# The one-sided normal tolerance factor

Let $x_1,\dots,x_n$ be independent observations from one normal population with mean $\mu$ and standard deviation $\sigma>0$. The sample size $n\ge 2$ is fixed before the data are taken. The sample mean and the sample standard deviation are

$$\bar x=\frac1n\sum_{i=1}^n x_i,\qquad s=\left[\frac1\nu\sum_{i=1}^n(x_i-\bar x)^2\right]^{1/2},\qquad \nu=n-1 .$$

The standard normal density is $\varphi$ and its distribution function is $\Phi$. All quantiles refer to the lower tail, so that $z_q$ is defined by $\Phi(z_q)=q$.

An *upper tolerance limit* with content $p$ and confidence $c$ is a statistic $U$ that, with probability $c$, exceeds at least a fraction $p$ of the population. Both $p$ and $c$ lie strictly between 0 and 1. The fraction $p$ refers to members of the population, and the probability $c$ refers to repetitions of the whole sample. The problems below find the factor $k$ for which $U=\bar x+ks$ is such a limit, and then apply it to the linewidth roughness of resist lines.

## Problem 1. From content to a quantile

(a) Express the requirement that $U$ exceed at least a fraction $p$ of the population as an inequality for $U$.

(b) Suppose that $\sigma$ is known. Find $k_0$ such that $\bar x+k_0\sigma$ has content $p$ and confidence $c$.

**Solution.** (a) The fraction of the population below a given value $U$ is the *coverage*

$$C=\Phi\!\left(\frac{U-\mu}{\sigma}\right).$$

It is a random variable, because $U$ changes from sample to sample. Since $\Phi$ is strictly increasing,

$$C\ge p\quad\Longleftrightarrow\quad U\ge\mu+z_p\sigma . \tag{1}$$

An upper tolerance limit is therefore an upper confidence bound on the population quantile $\mu+z_p\sigma$.

(b) The sample mean is normal with mean $\mu$ and variance $\sigma^2/n$, so

$$Z=\frac{\sqrt n\,(\bar x-\mu)}{\sigma}$$

is standard normal. For $U=\bar x+k_0\sigma$, condition (1) becomes $Z\ge-\sqrt n\,(k_0-z_p)$. By the symmetry of the normal density this event has probability $\Phi(\sqrt n\,(k_0-z_p))$. Setting the probability equal to $c$ gives

$$k_0=z_p+\frac{z_c}{\sqrt n}. \tag{2}$$

The first term reaches from the mean to the quantile. The second allows for the sampling error of $\bar x$.

## Problem 2. The joint law of the mean and the standard deviation

When $\sigma$ is unknown, $s$ takes its place, and the ratio $W=s/\sigma$ is a second random quantity. Show that $W$ is independent of $Z$, and find its density.

**Solution.** The standardized observations $y_i=(x_i-\mu)/\sigma$ form a vector $\mathbf y$ with density $(2\pi)^{-n/2}\exp(-|\mathbf y|^2/2)$. Complete the unit vector $(1,\dots,1)/\sqrt n$ to an orthonormal basis, and let $O$ be the orthogonal matrix with these vectors as rows, the given one first. The map $\boldsymbol\eta=O\mathbf y$ preserves lengths and volumes. Hence $\boldsymbol\eta$ has the same density as $\mathbf y$, and its components are independent standard normal variables.

The first component is $\eta_1=\sqrt n\,\bar y=Z$. Preservation of length then gives

$$\nu W^2=\sum_{i=1}^n(y_i-\bar y)^2=|\mathbf y|^2-n\bar y^2=\sum_{j=2}^n\eta_j^2 . \tag{3}$$

Thus $Z$ is a function of $\eta_1$ and $W$ is a function of the remaining components, so the two are independent. Equation (3) also shows that $\nu W^2$ is a sum of $\nu$ squared standard normal variables, which is a chi-square variable with $\nu$ degrees of freedom.

The length $r=\sqrt\nu\,W$ is the radius of a standard normal vector in $\nu$ dimensions. A spherical shell has volume proportional to $r^{\nu-1}\,dr$, so the density of $W$ is proportional to $w^{\nu-1}e^{-\nu w^2/2}$. The substitution $u=\nu w^2/2$ gives the normalization,

$$\int_0^\infty w^{\nu-1}e^{-\nu w^2/2}\,dw=\frac12\left(\frac2\nu\right)^{\nu/2}\Gamma(\nu/2),$$

and therefore

$$f_\nu(w)=\frac{2\,(\nu/2)^{\nu/2}}{\Gamma(\nu/2)}\,w^{\nu-1}e^{-\nu w^2/2},\qquad w>0 . \tag{4}$$

Each $\eta_j^2$ has mean 1 and variance 2, so by (3) the variable $W^2$ has mean 1 and variance $2/\nu$. The joint law of $Z$ and $W$ contains neither $\mu$ nor $\sigma$.

## Problem 3. The noncentral t law

Let $Z'$ be standard normal and independent of $W$, and let $\delta$ be a real constant. The law of

$$T=\frac{Z'+\delta}{W}$$

is called the *noncentral t law* with $\nu$ degrees of freedom and noncentrality $\delta$. For $\delta=0$ it is Student's law.

(a) Write its distribution function $F_{\nu,\delta}(t)$ as a single integral.

(b) Show that its quantiles are unique and increase with $\delta$.

(c) Evaluate the integral for $\nu=2$.

**Solution.** (a) Since $W>0$ with probability 1, the event $T\le t$ is the event $Z'\le tW-\delta$. At a fixed value $W=w$, independence gives it the probability $\Phi(tw-\delta)$. Averaging over $w$ yields

$$F_{\nu,\delta}(t)=\int_0^\infty\Phi(tw-\delta)\,f_\nu(w)\,dw . \tag{5}$$

(b) The density $\varphi$ is bounded and $W$ has a finite mean, so (5) may be differentiated under the integral sign:

$$\frac{\partial F_{\nu,\delta}}{\partial t}=\int_0^\infty w\,\varphi(tw-\delta)f_\nu(w)\,dw>0,$$

$$\frac{\partial F_{\nu,\delta}}{\partial\delta}=-\int_0^\infty\varphi(tw-\delta)f_\nu(w)\,dw<0 .$$

By dominated convergence, $F_{\nu,\delta}(t)$ runs from 0 to 1 as $t$ runs over the real line at fixed $\delta$. It runs from 1 to 0 as $\delta$ runs over the real line at fixed $t$. The equation

$$F_{\nu,\delta}(t)=c$$

therefore has one solution, the quantile $t_c(\nu,\delta)$, and this solution increases with $c$. Raising $\delta$ lowers $F_{\nu,\delta}$ at every $t$, so a larger $t$ is needed to restore the value $c$. The quantile thus increases with $\delta$ as well.

(c) For $\nu=2$ the density (4) is $2we^{-w^2}$, the derivative of $-e^{-w^2}$. Integration by parts gives

$$F_{2,\delta}(t)=\Phi(-\delta)+t\int_0^\infty\varphi(tw-\delta)\,e^{-w^2}\,dw .$$

With $A=t^2+2$, completing the square in the exponent gives

$$\frac{(tw-\delta)^2}{2}+w^2=\frac A2\left(w-\frac{t\delta}{A}\right)^2+\frac{\delta^2}{A}.$$

The remaining integral is Gaussian. The substitution $u=\sqrt A\,(w-t\delta/A)$ has lower limit $-t\delta/\sqrt A$ and leads to

$$F_{2,\delta}(t)=\Phi(-\delta)+\frac{t}{\sqrt A}\,e^{-\delta^2/A}\,\Phi\!\left(\frac{t\delta}{\sqrt A}\right). \tag{6}$$

## Problem 4. The tolerance factor

(a) For any real constants $a$ and $k$, find the probability that $\bar x+ks\ge\mu+a\sigma$.

(b) Find the factor $k$ for which $\bar x+ks$ has content $p$ and confidence $c$.

(c) Examine the case $p=1/2$, and give $k$ in closed form for that case when $n=3$.

**Solution.** (a) Insert $\bar x=\mu+\sigma Z/\sqrt n$ and $s=\sigma W$. The mean $\mu$ cancels and $\sigma$ divides out:

$$\bar x+ks\ge\mu+a\sigma\quad\Longleftrightarrow\quad\frac{Z}{\sqrt n}+kW\ge a . \tag{7}$$

Multiply by $\sqrt n$, move $Z$ to the other side and divide by the positive quantity $W$. The event becomes

$$\frac{-Z+a\sqrt n}{W}\le k\sqrt n .$$

The variable $Z'=-Z$ is standard normal, and by Problem 2 it is independent of $W$. The left side therefore has the noncentral t law with $\nu$ degrees of freedom and noncentrality $a\sqrt n$, so that

$$\Pr(\bar x+ks\ge\mu+a\sigma)=F_{\nu,\,a\sqrt n}\!\left(k\sqrt n\right). \tag{8}$$

(b) By (1), the coverage is at least $p$ when the event in (8) occurs with $a=z_p$. The confidence that belongs to an arbitrary factor $k$ is thus

$$\Pr(C\ge p)=F_{\nu,\delta}\!\left(k\sqrt n\right),\qquad\delta=z_p\sqrt n . \tag{9}$$

By Problem 3(b), this probability equals $c$ when $k\sqrt n$ is the $c$ quantile of the law. Hence

$$\boxed{\,k=\frac{t_c(n-1,\delta)}{\sqrt n},\qquad\delta=z_p\sqrt n\,} \tag{10}$$

The premises are independent observations, one normal population and a fixed sample size $n\ge2$. Under them the confidence equals $c$ for every $\mu$ and every $\sigma>0$, because neither parameter appears in (9). The right side of (9) increases strictly with $k$, so (10) is the smallest factor whose confidence is at least $c$. The factor increases with $c$, and it increases with $p$ because $\delta$ does.

(c) For $p=1/2$ we have $z_p=0$ and $\delta=0$. The limit is then $\bar x+t_c(\nu,0)\,s/\sqrt n$, Student's upper confidence bound on the mean. This agrees with (1), since the median of a normal population is its mean.

For $n=3$, equation (6) reduces to

$$F_{2,0}(t)=\frac12+\frac{t}{2\sqrt{t^2+2}} .$$

Setting this equal to $c$ gives $t/\sqrt{t^2+2}=2c-1$. Solving for $t$, which has the sign of $2c-1$, and dividing by $\sqrt3$ gives

$$k=\frac{2c-1}{\sqrt{6c(1-c)}} .$$

## Problem 5. Dependence on the sample size

(a) Find the leading behaviour of $k-z_p$ as $n\to\infty$ at fixed $p$ and $c$.

(b) For $p=$ 0.99 and $c=$ 0.95, compare the factor (10) with the large-sample form and with the factor (2) for known $\sigma$.

**Solution.** (a) By (3), $W^2$ is the average of $\nu$ independent variables of mean 1 and variance 2. By the law of large numbers $W$ tends to 1 in probability. By the central limit theorem $\sqrt\nu\,(W^2-1)$ tends in law to a normal variable of mean 0 and variance 2. Now

$$W-1=\frac{W^2-1}{W+1},$$

and $n/\nu\to1$. Slutsky's theorem then shows that $\sqrt n\,(W-1)$ tends in law to a normal variable of mean 0 and variance $1/2$.

Take a trial factor $z_p+b/\sqrt n$ with $b$ constant. The event (7) with $a=z_p$ becomes

$$Z+z_p\sqrt n\,(W-1)+bW\ge0 .$$

The first two terms are independent, and the third tends to $b$. The left side therefore tends in law to a normal variable of mean $b$ and variance $1+z_p^2/2$. The confidence of the trial factor tends to

$$\Phi\!\left(\frac{b}{\sqrt{1+z_p^2/2}}\right),$$

which equals $c$ at $b_c=z_c\sqrt{1+z_p^2/2}$.

For any $\varepsilon>0$ and all sufficiently large $n$, the trial factors with $b=b_c-\varepsilon$ and $b=b_c+\varepsilon$ have confidences below and above $c$, respectively. Since the confidence increases with the factor, they enclose the factor (10). It follows that $\sqrt n\,(k-z_p)\to b_c$, or

$$k=k_a+o\!\left(n^{-1/2}\right),\qquad k_a=z_p+z_c\sqrt{\frac{1+z_p^2/2}{n}} . \tag{11}$$

Under the square root, the term 1 comes from the sampling error of $\bar x$ and is already present in (2). The term $z_p^2/2$ comes from the sampling error of $s$. It is the larger of the two when $|z_p|>\sqrt2$.

(b) The normal quantiles are $z_p=$ 2.326 and $z_c=$ 1.645, so $z_p^2/2=$ 2.71. At this content the error of $s$ contributes more to the limiting variance than the error of $\bar x$.

The factor $k$ is the root of $F_{\nu,\delta}(k\sqrt n)=c$, with the distribution function taken from (6) for $n=3$ and from (5) for the other sizes. The last column of the table is the confidence (9) obtained when $k_a$ is used in place of $k$.

| $n$ | $k$, Eq. (10) | $k_a$, Eq. (11) | $k_0$, Eq. (2) | Confidence of $k_a$ |
|---|---|---|---|---|
| 3 | 10.553 | 4.155 | 3.276 | 0.726 |
| 5 | 5.741 | 3.742 | 3.062 | 0.805 |
| 12 | 3.747 | 3.240 | 2.801 | 0.873 |
| 20 | 3.295 | 3.034 | 2.694 | 0.895 |
| 50 | 2.862 | 2.774 | 2.559 | 0.919 |
| 100 | 2.684 | 2.643 | 2.491 | 0.929 |

In every row $k>k_a>k_0$. The large-sample form therefore gives less than the required confidence at each of these sizes, including $n=$ 100. The difference $k-k_0$ is the increase in the factor caused by estimating $\sigma$ from the same sample.

The tolerance factor is plotted against $n$ for $p=$ 0.99 and $c=$ 0.95, with the exact values $k$ of the table as points and $k_a$ and $k_0$ as curves. All three fall toward $z_p=$ 2.326 as $n$ grows. Toward small samples the exact factor rises much more steeply than either curve: it is 1.02 times $k_a$ at $n=$ 100, but 2.54 times $k_a$ at $n=$ 3.

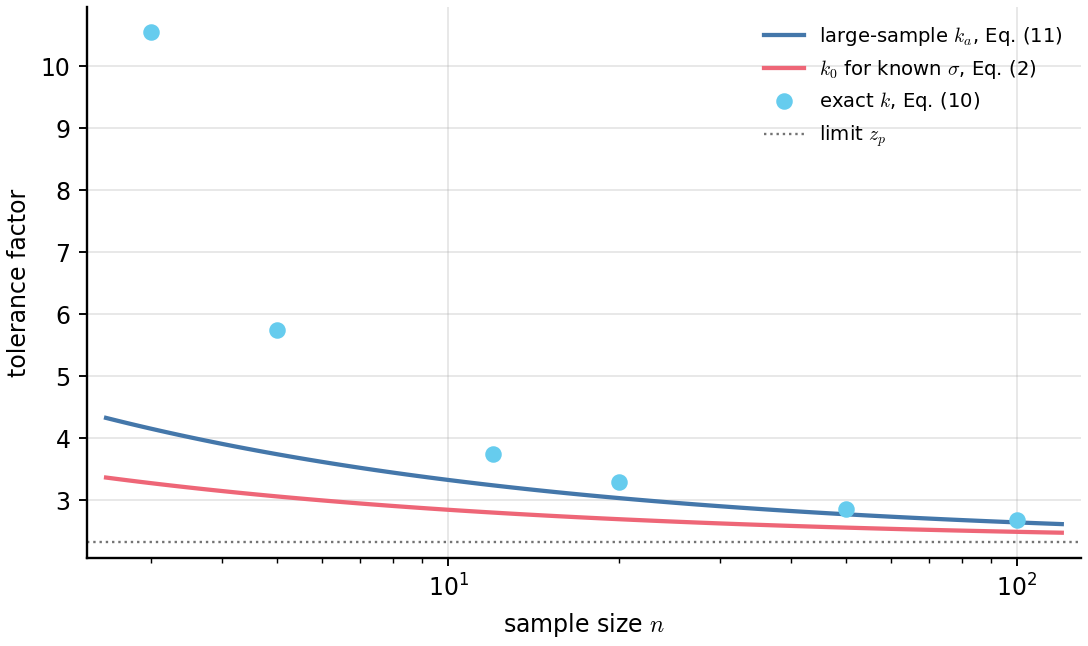

## Problem 6. Comparison with a specification

Let $L$ be a fixed upper specification limit, and put $z_L=(L-\mu)/\sigma$. The conforming fraction of the population is $\Phi(z_L)$. A process is accepted when $\bar x+ks\le L$, with $k$ from (10).

(a) Find the probability of acceptance, and bound it for a process whose conforming fraction is at most $p$.

(b) Construct a lower confidence bound on the conforming fraction.

**Solution.** (a) Acceptance is the complement of the event in (8) with $a=z_L$, apart from a boundary case of probability zero. Hence

$$P_{\rm acc}=1-F_{\nu,\,z_L\sqrt n}\!\left(k\sqrt n\right). \tag{12}$$

By Problem 3(b), $P_{\rm acc}$ increases with $z_L$. At $z_L=z_p$ it equals $1-c$, by the definition of $k$. A process whose conforming fraction is at most $p$ has $z_L\le z_p$ and is accepted with probability at most $1-c$.

(b) Define the observed margin $K=(L-\bar x)/s$, so that acceptance means $K\ge k$. In terms of $Z$ and $W$,

$$K\sqrt n=\frac{-Z+z_L\sqrt n}{W},$$

which has the noncentral t law with noncentrality $z_L\sqrt n$. Let $\hat z$ be the solution of

$$F_{\nu,\,\hat z\sqrt n}\!\left(K\sqrt n\right)=c . \tag{13}$$

It exists and is unique, because the left side falls strictly from 1 to 0 as $\hat z$ increases. For the same reason, $\hat z\le z_L$ is equivalent to

$$F_{\nu,\,z_L\sqrt n}\!\left(K\sqrt n\right)\le c .$$

Here the left side is a continuous distribution function evaluated at its own random variable, so it is uniform between 0 and 1. The inequality therefore holds with probability $c$, and $\hat p=\Phi(\hat z)$ is a lower bound on the conforming fraction with confidence $c$.

Comparing (13) with $F_{\nu,\delta}(k\sqrt n)=c$ shows that $K\ge k$ is equivalent to $\hat p\ge p$. The tolerance limit and the bound on the conforming fraction thus lead to the same decision.

## Problem 7. An upper limit on the linewidth roughness of EUV resist lines

Define the linewidth roughness (LWR) of a line segment as three times the standard deviation of its width along the segment, at a fixed segment length and sampling interval. The population consists of the LWR readings of the segments printed by one extreme-ultraviolet (EUV) resist process. Thus $\mu$ is the mean roughness and $\sigma$ is the spread of the roughness reading from segment to segment. As a model, assume that the readings are independent and come from one normal population.

The following made-up readings, in nm, belong to $n=$ 12 segments:

2.52, 2.71, 2.58, 2.44, 2.66, 2.79, 2.61, 2.49, 2.73, 2.55, 2.41, 2.68.

The specification requires that a fraction $p=$ 0.99 of the readings be shown, with confidence $c=$ 0.95, to lie below $L=$ 3.0 nm.

(a) Compute the upper tolerance limit and decide on acceptance.

(b) Find the confidence that belongs to the limit $\bar x+z_ps$, and the conforming fraction that the data support at confidence $c$.

(c) To plan a new sample, take a model process with assumed values $\mu=$ 2.6 nm and $\sigma=$ 0.12 nm. Which is the smallest of the sizes 12, 20, 50 and 100 that gives an acceptance probability of at least 0.9?

(d) Let each reading be the sum of the segment's true roughness and an independent normal measurement error of mean zero, with an assumed standard deviation $\sigma_e=$ 0.05 nm. For the model process of (c) and $n=$ 12, find the confidence with which the limit exceeds a fraction $p$ of the true roughness values.

**Solution.** (a) The readings give $\bar x=$ 2.5975 nm and $\sum_i(x_i-\bar x)^2=$ 0.1582 nm². With $\nu=$ 11 degrees of freedom, $s=$ 0.1199 nm.

The noncentrality is $\delta=z_p\sqrt n=$ 8.059. Solving $F_{\nu,\delta}(t)=c$ with (5) gives $t_c=$ 12.98, and (10) gives $k=$ 3.747. The upper tolerance limit is

$U=\bar x+ks=$ 3.047 nm.

With confidence 0.95, at least a fraction 0.99 of the model population lies below this value. The limit exceeds $L$, so the process is not accepted on this sample.

(b) Treating $\bar x$ and $s$ as if they were $\mu$ and $\sigma$ gives $\bar x+z_ps=$ 2.877 nm, which lies below $L$. By (9) with $k=z_p$, the confidence of this limit is $F_{\nu,\delta}(\delta)=$ 0.454. It covers less than the fraction $p$ in more than half of all samples, so it does not meet the requirement.

The observed margin is $K=$ 3.356. Solving (13) gives $\hat z=$ 2.065 and $\hat p=$ 0.9805. At confidence 0.95 the data support this conforming fraction. It is smaller than $p$, in agreement with the decision in (a).

(c) The model process has $z_L=$ 3.333 and a conforming fraction of 0.99957, which exceeds $p$. Equation (12), with the factors of Problem 5, gives the following probabilities.

| $n$ | $k$ | $P_{\rm acc}$ |
|---|---|---|
| 12 | 3.747 | 0.358 |
| 20 | 3.295 | 0.564 |
| 50 | 2.862 | 0.933 |
| 100 | 2.684 | 0.999 |

The smallest listed size that reaches 0.9 is $n=$ 50. With 12 segments this conforming process is accepted in fewer than half of all samples. The outcome of (a) therefore does not establish that the conforming fraction is below $p$. Since (10) was derived for a fixed sample size, the plan applies to a fresh sample whose size is chosen in advance.

(d) The variances of independent terms add. The true roughness is therefore normal with mean $\mu$ and standard deviation $\rho\sigma$, where

$$\rho=\sqrt{1-\sigma_e^2/\sigma^2}.$$

Its $p$ quantile is $\mu+\rho z_p\sigma$. The readings still satisfy the premises of (8), which with $a=\rho z_p$ gives the confidence $F_{\nu,\rho\delta}(k\sqrt n)$. For $p>1/2$ and $0<\sigma_e<\sigma$ we have $\rho\delta<\delta$, so by Problem 3(b) this confidence exceeds $c$.

For the model process, $\rho=$ 0.909 and the confidence is 0.973. The inequality holds whatever the size of $\sigma_e$ within the stated range. Under the assumed normal model with independent errors of mean zero, the limit of 3.047 nm found in (a) thus bounds the true linewidth roughness of at least a fraction 0.99 of the segments with confidence at least 0.95.